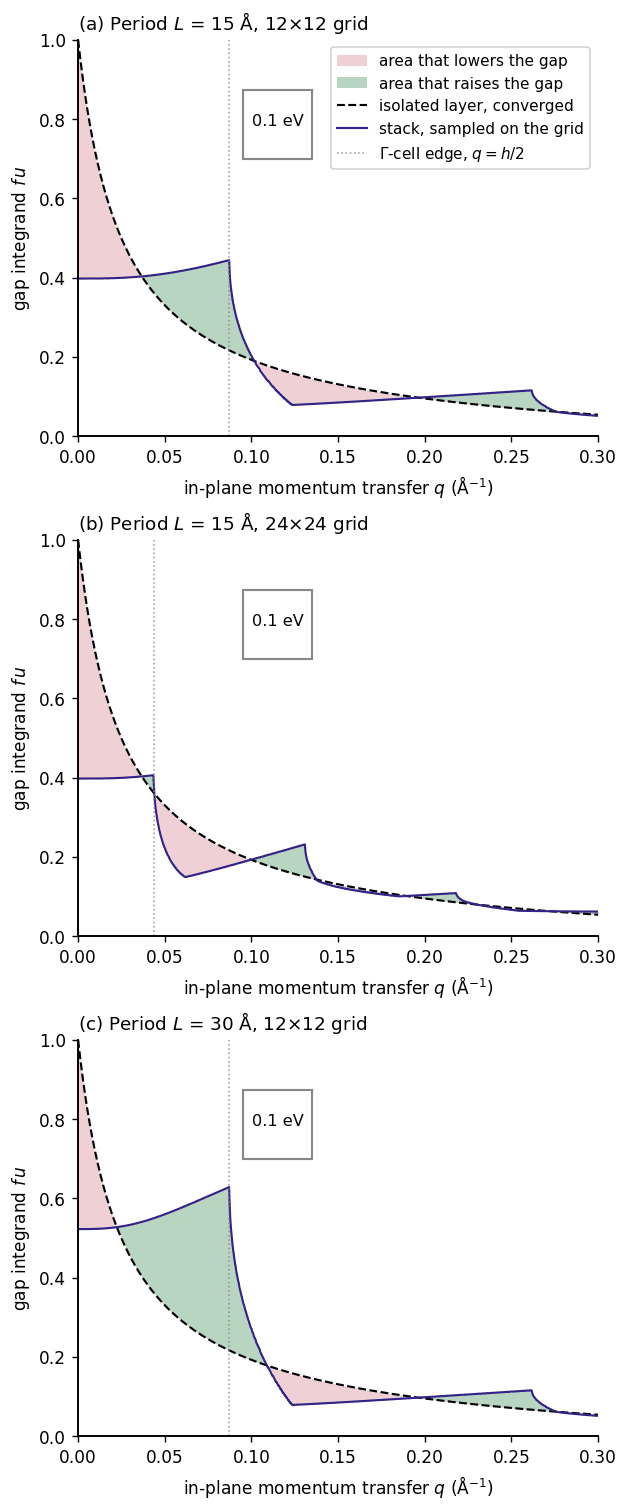

**Exercise**

The band gap of a semiconducting sheet is computed with the $GW$ method in a periodically repeated cell. Here $q$ is the in-plane momentum transfer, $u$ the screened interaction divided by the bare one, and $f$ a weight that tends to 1 at small $q$. The area under $f\,u$ is the part of the gap that depends on the period $L$ and the grid. The target is the isolated layer.

You have finished run (a) and can afford to double either the grid, giving (b), or the period, giving (c). Estimate the gap error in all three panels, with its sign, using the box as your unit of area. Which doubling would you pay for, and is (a) converged?

**Solution**

The box measures about $0.04\times0.17\approx0.007$ Å⁻¹, and this area is worth 0.1 eV.

The first pink patch is hollow, so a triangle would overestimate it. Simpson's rule does better. In (a), the vertical distances between the curves at its start, middle and end are 0.60, 0.18 and 0:

$$\frac{0.037}{6}\,(0.60+4\times0.18+0)\approx0.0081\ \text{Å}^{-1}.$$

The other large patches are close to triangles. The first green one in (a) has base 0.065 and height 0.23, so its area is 0.0075. In units of $10^{-3}$ Å⁻¹:

| | first pink | main green | next pink | remainder | sum | gap error |
|---|---|---|---|---|---|---|
| (a) | −8.1 | +7.5 | −3.8 | +2.0 | −2.4 | −0.03 eV |
| (b) | −8.1 | +1.6 | −3.8 | +0.4 | −9.9 | −0.14 eV |
| (c) | −4.3 | +17.8 | −3.5 | +2.0 | +12.0 | +0.17 eV |

Neither doubling helps: each makes the error several times larger, and in opposite directions. Run (a) isn't converged. Its small error is what remains when large patches cancel.

The left edge shows why. The solid curve starts at 0.40 in both (a) and (b), so a denser grid can't repair that deficit. It comes from the periodic images, which screen even at $q\to0$, where an isolated layer doesn't (dashed curve, 1). Only the larger period lifts the start, to 0.52 in (c).

The large green patch in (a) has another origin. Inside the cell around $q=0$, the calculation keeps the $q\to0$ dielectric response, although the true screening grows with $q$. The solid curve therefore stays high up to the dotted line. Halving the grid step moves that line inwards and removes most of the green, exposing the image error. Doubling the period raises the plateau but leaves the cell just as wide, so the green grows.

Reaching the target this way takes a larger period and a denser grid *together*. The near-perfect balance in (a) belongs to this model, a sheet of zero thickness with round parameters; a real layer would balance elsewhere. The test carries over: change each setting separately, and distrust a good value that moves.